\section*{Electron density of a degenerate head-to-head wall in PbTiO$_3$}

\subsection*{Problem}

A planar $180^\circ$ wall in tetragonal PbTiO$_3$ is normal to the polar axis, taken as the $x$ axis. The polarisation falls from $+P_0$ at $x\to-\infty$ to $-P_0$ at $x\to+\infty$, so the two domains meet head to head. Conduction electrons compensate the bound charge. The polarisation energy is described by the quartic fit
\begin{equation}
f(P)-f_0=\frac{b}{4}\left(P_0^2-P^2\right)^2 .
\end{equation}

\textbf{Data.} The first three entries are assumed parameters of the model.
\begin{itemize}
\item Assumed spontaneous polarisation: $P_0=0.75\ \mathrm{C\,m^{-2}}$.
\item Assumed quartic coefficient: $b=0.9\ \mathrm{V\,nm^{-1}\,(C\,m^{-2})^{-3}}$.
\item Assumed isotropic band mass: $m=1\,m_e$, where $m_e$ is the free-electron mass.
\item Lattice constants at 300 K: $a=3.904$ \AA{} and $c=4.152$ \AA{} (compiled values, Wikipedia).
\item High-frequency dielectric constant, mean value: $\varepsilon_b=6.25$ (compiled value, Jiangang He 2017, temperature not stated). It enters part (e) alone and is treated there as isotropic.
\end{itemize}

\textbf{Find}
\begin{itemize}
\item[(a)] the electron density as a function of $P$, its peak value, and the peak number of electrons per unit cell;
\item[(b)] the full width of the density profile at half maximum, and the fraction of the electrons inside it;
\item[(c)] the depth of the potential well that holds the electrons;
\item[(d)] the fraction of the electrons that sit where the local Fermi energy exceeds $5k_BT$ at 300 K;
\item[(e)] the change of $n(P)$ when the background permittivity $\varepsilon_0\varepsilon_b$ is included.
\end{itemize}

\subsection*{Conventions and premises}

SI units are used, $e>0$, and an electron carries the charge $-e$. The electrostatic potential is $\phi$, with field $E=-d\phi/dx$. The premises are:
\begin{enumerate}
\item All fields depend on $x$ alone, and the electrons are the sole free charge.
\item Gradient energy is omitted. Background permittivity is omitted in parts (a) to (d), so that $D=P$.
\item The electrons fill one parabolic, spin-degenerate band. They are treated as a non-interacting gas at zero temperature with a local Fermi energy (Thomas--Fermi approximation).
\item The electrochemical potential is uniform. Far from the wall $n\to0$, $E\to0$ and $\phi\to0$.
\end{enumerate}

\subsection*{Result}

\begin{equation}
n(P)=\left(\frac{b}{4K}\right)^{3/5}\left(P_0^2-P^2\right)^{6/5},
\qquad
K=\frac{\hbar^2}{5m}\left(3\pi^2\right)^{2/3}.
\end{equation}

For the model with the data above:
\begin{itemize}
\item[(a)] The peak density is $n_0=1.95\ \mathrm{nm^{-3}}$, or 0.123 electrons per unit cell.
\item[(b)] The full width at half maximum is 3.98 nm and contains the fraction 0.662 of the electrons.
\item[(c)] The well is 0.569 eV deep.
\item[(d)] The fraction is 0.918.
\item[(e)] The peak density is unchanged. At fixed $P\neq0$ the density rises, by a fraction that grows with $|P|$ and tends to 3.3 per cent as $|P|\to P_0$.
\end{itemize}

\subsection*{Proof of the density formula}

\textbf{Electron gas.} With two spin states, filling the band up to the wave number $k_F$ gives $n=k_F^3/(3\pi^2)$. The local Fermi energy, measured from the local band edge, is
\begin{equation}
E_F=\frac{\hbar^2}{2m}\left(3\pi^2n\right)^{2/3}=\frac{5}{2}K\,n^{2/3}.
\end{equation}
The band edge follows $-e\phi$. A uniform electrochemical potential therefore means that $E_F-e\phi$ is constant, and
\begin{equation}
\frac{dE_F}{dx}=e\frac{d\phi}{dx}=-eE .
\end{equation}
Multiplication by $n$ turns the left side into a total derivative:
\begin{equation}
n\frac{dE_F}{dx}=\frac{5}{3}K\,n^{2/3}\frac{dn}{dx}
=\frac{d}{dx}\left(K\,n^{5/3}\right)=-enE .
\end{equation}
The quantity $Kn^{5/3}$ is the pressure of the degenerate gas.

\textbf{Polarisation.} Gauss's law with $D=P$ and free charge density $-en$ reads
\begin{equation}
\frac{dP}{dx}=-en .
\end{equation}
Without gradient energy, local equilibrium of the polarisation requires
\begin{equation}
E=\frac{df}{dP}=-bP\left(P_0^2-P^2\right).
\end{equation}

\textbf{First integral.} These two relations give
\begin{equation}
-enE=E\frac{dP}{dx}=\frac{df}{dP}\frac{dP}{dx}=\frac{df}{dx}.
\end{equation}
Hence $Kn^{5/3}-f$ does not depend on $x$. Far from the wall $n=0$ and $f=f_0$, so
\begin{equation}
K\,n^{5/3}=f(P)-f_0=\frac{b}{4}\left(P_0^2-P^2\right)^2 .
\end{equation}
The electron pressure equals the excess energy density of the polarisation at each point. Solving for $n$ gives the stated formula. $\square$

\subsection*{Solution of the parts}

\textbf{(a) Peak density.} The density is largest at $P=0$, where
\begin{equation}
n_0=\left(\frac{bP_0^4}{4K}\right)^{3/5}.
\end{equation}
The two quantities that enter are
\begin{equation}
\frac{bP_0^4}{4}=0.444\ \mathrm{eV\,nm^{-3}},
\qquad
K=0.146\ \mathrm{eV\,nm^{2}} .
\end{equation}
Their ratio has the unit $\mathrm{nm^{-5}}$, and its power $3/5$ has the unit $\mathrm{nm^{-3}}$:
\begin{equation}
n_0=\left(\frac{0.444}{0.146}\ \mathrm{nm^{-5}}\right)^{3/5}
=1.95\ \mathrm{nm^{-3}} .
\end{equation}
The cell volume is $a^2c=0.0633\ \mathrm{nm^3}$, so $n_0a^2c=0.123$ electrons per cell.

Since $K\propto1/m$, the peak density scales as $m^{3/5}$. Doubling the assumed mass multiplies $n_0$ by $2^{3/5}=1.52$.

\textbf{(b) Width.} Let $p=P/P_0$, so that $n=n_0(1-p^2)^{6/5}$, and put $x=0$ where $P=0$. Integration of $dx=-dP/(en)$ gives
\begin{equation}
x=-L\int_0^{p}\frac{du}{(1-u^2)^{6/5}},
\qquad
L=\frac{P_0}{en_0}=2.40\ \mathrm{nm}.
\end{equation}
The integral diverges as $|p|\to1$, because the exponent $6/5$ exceeds 1. The domain values $\pm P_0$ are therefore reached at infinite distance, as the boundary conditions require.

Half the peak density occurs at $|p|=p_h$, with
\begin{equation}
(1-p_h^2)^{6/5}=\frac12,
\qquad
p_h=\sqrt{1-2^{-5/6}}=0.662.
\end{equation}
The full width at half maximum is
\begin{equation}
w=2L\int_0^{p_h}\frac{du}{(1-u^2)^{6/5}}
=2\times2.40\ \mathrm{nm}\times0.830
=3.98\ \mathrm{nm},
\end{equation}
which equals 9.59 lattice constants $c$.

The plot below shows the density profile $n(x)$ for $P_0=0.75\ \mathrm{C\,m^{-2}}$, $b=0.9\ \mathrm{V\,nm^{-1}\,(C\,m^{-2})^{-3}}$ and $m=1\,m_e$, with the half-maximum level and the planes $x=\pm w/2$ marked. The density is symmetric about its peak at the wall centre, and its tails extend well beyond the half-maximum planes.

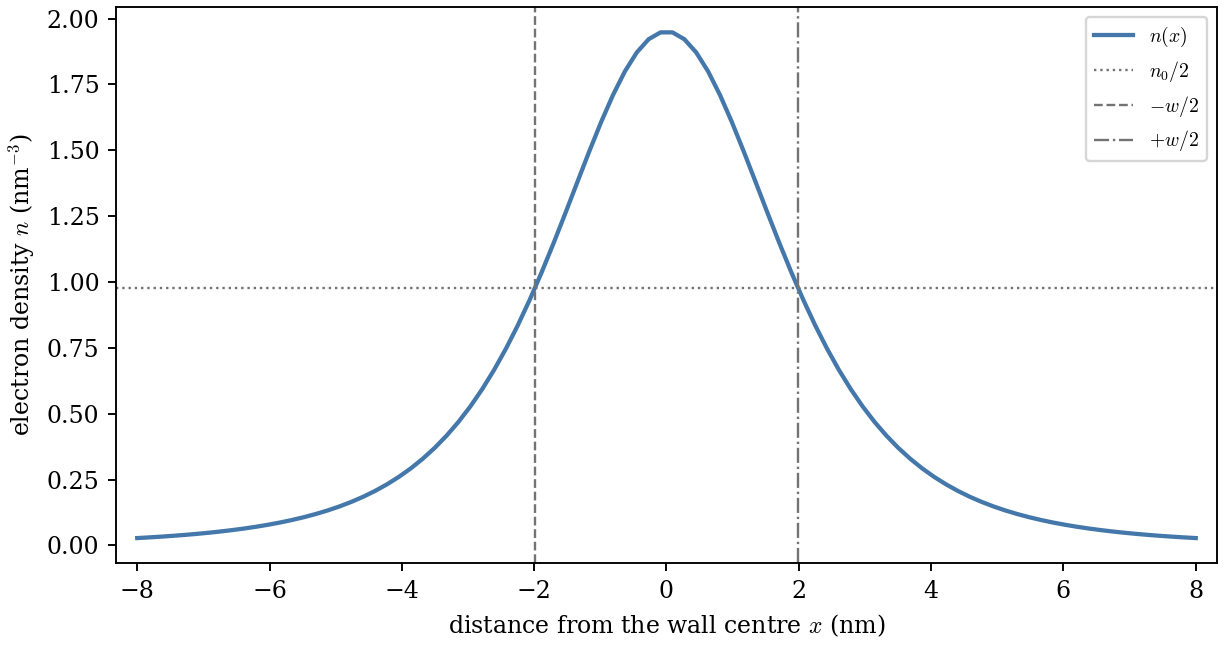

Gauss's law also counts the electrons. Between the planes where the polarisation is $+|P|$ and $-|P|$, the number per area is $2|P|/e$. The whole wall holds
\begin{equation}
N=\frac{2P_0}{e}=9.36\ \mathrm{nm^{-2}},
\end{equation}
so the fraction between those planes is $|P|/P_0$. Within the half-maximum width it is $p_h=0.662$.

The profile at selected polarisations, with $E_F=E_{F0}(1-p^2)^{4/5}$ and $E_{F0}$ from part (c), is:

\begin{center}
\begin{tabular}{ccccc}
\hline
$|P|/P_0$ & $|x|$ (nm) & $n$ (nm$^{-3}$) & $E_F$ (eV) & $|E|$ (V/nm)\\
\hline
$0$ & $0$ & 1.95 & 0.569 & $0$\\
$1/4$ & 0.615 & 1.81 & 0.541 & 0.0890\\
$1/2$ & 1.34 & 1.38 & 0.452 & 0.142\\
$3/4$ & 2.48 & 0.724 & 0.294 & 0.125\\
\hline
\end{tabular}
\end{center}

\textbf{(c) Well depth.} Far from the wall both $E_F$ and $\phi$ vanish, so $E_F=e\phi$ everywhere. The band edge at the centre lies below its far value by
\begin{equation}
E_{F0}=\frac52Kn_0^{2/3}=0.569\ \mathrm{eV}.
\end{equation}
Integrating the field from the centre to infinity gives the same depth:
\begin{equation}
e\int_0^\infty E\,dx
=\frac{bP_0^4}{n_0}\int_0^1\frac{u\,du}{(1-u^2)^{1/5}}
=\frac58\,\frac{bP_0^4}{n_0}=E_{F0}.
\end{equation}
The last equality follows from $Kn_0^{5/3}=bP_0^4/4$. For $x>0$ the polarisation is negative and $E$ is positive. The field therefore points away from the wall and pushes electrons towards it.

\textbf{(d) Degeneracy.} At 300 K, $k_BT=0.0259$ eV and $E_{F0}/(k_BT)=22.0$. In the zero-temperature profile, $E_F>5k_BT$ holds for $|P|<p_TP_0$, where
\begin{equation}
p_T=\sqrt{1-\left(\frac{5k_BT}{E_{F0}}\right)^{5/4}}=0.918.
\end{equation}
By the count in part (b), $p_T$ is also the fraction of the electrons in that region.

\textbf{(e) Background permittivity.} Let $P$ now denote the polarisation without the background response, so that $D=P+\varepsilon_0\varepsilon_bE$ and $dD/dx=-en$. The relation $E=df/dP$ is kept. The force balance becomes
\begin{equation}
\frac{d}{dx}\left(Kn^{5/3}\right)=E\frac{dD}{dx}
=\frac{d}{dx}\left(f+\frac{\varepsilon_0\varepsilon_b}{2}E^2\right).
\end{equation}
Integration from the far domain, followed by insertion of $E=-bP(P_0^2-P^2)$, gives
\begin{equation}
Kn^{5/3}=\frac b4\left(P_0^2-P^2\right)^2
\left(1+2\varepsilon_0\varepsilon_bbP^2\right).
\end{equation}
At fixed $P$ the density is thus multiplied by $(1+2\varepsilon_0\varepsilon_bbP^2)^{3/5}$. This factor is 1 at the centre, where the field vanishes, and it grows with $|P|$ towards
\begin{equation}
\left(1+2\varepsilon_0\varepsilon_bbP_0^2\right)^{3/5}=1.033.
\end{equation}
The profile remains single-valued if $dD/dP=1+\varepsilon_0\varepsilon_bb(3P^2-P_0^2)$ stays positive. Its smallest value, at $P=0$, is $1-\varepsilon_0\varepsilon_bbP_0^2=0.972$, so the condition is met.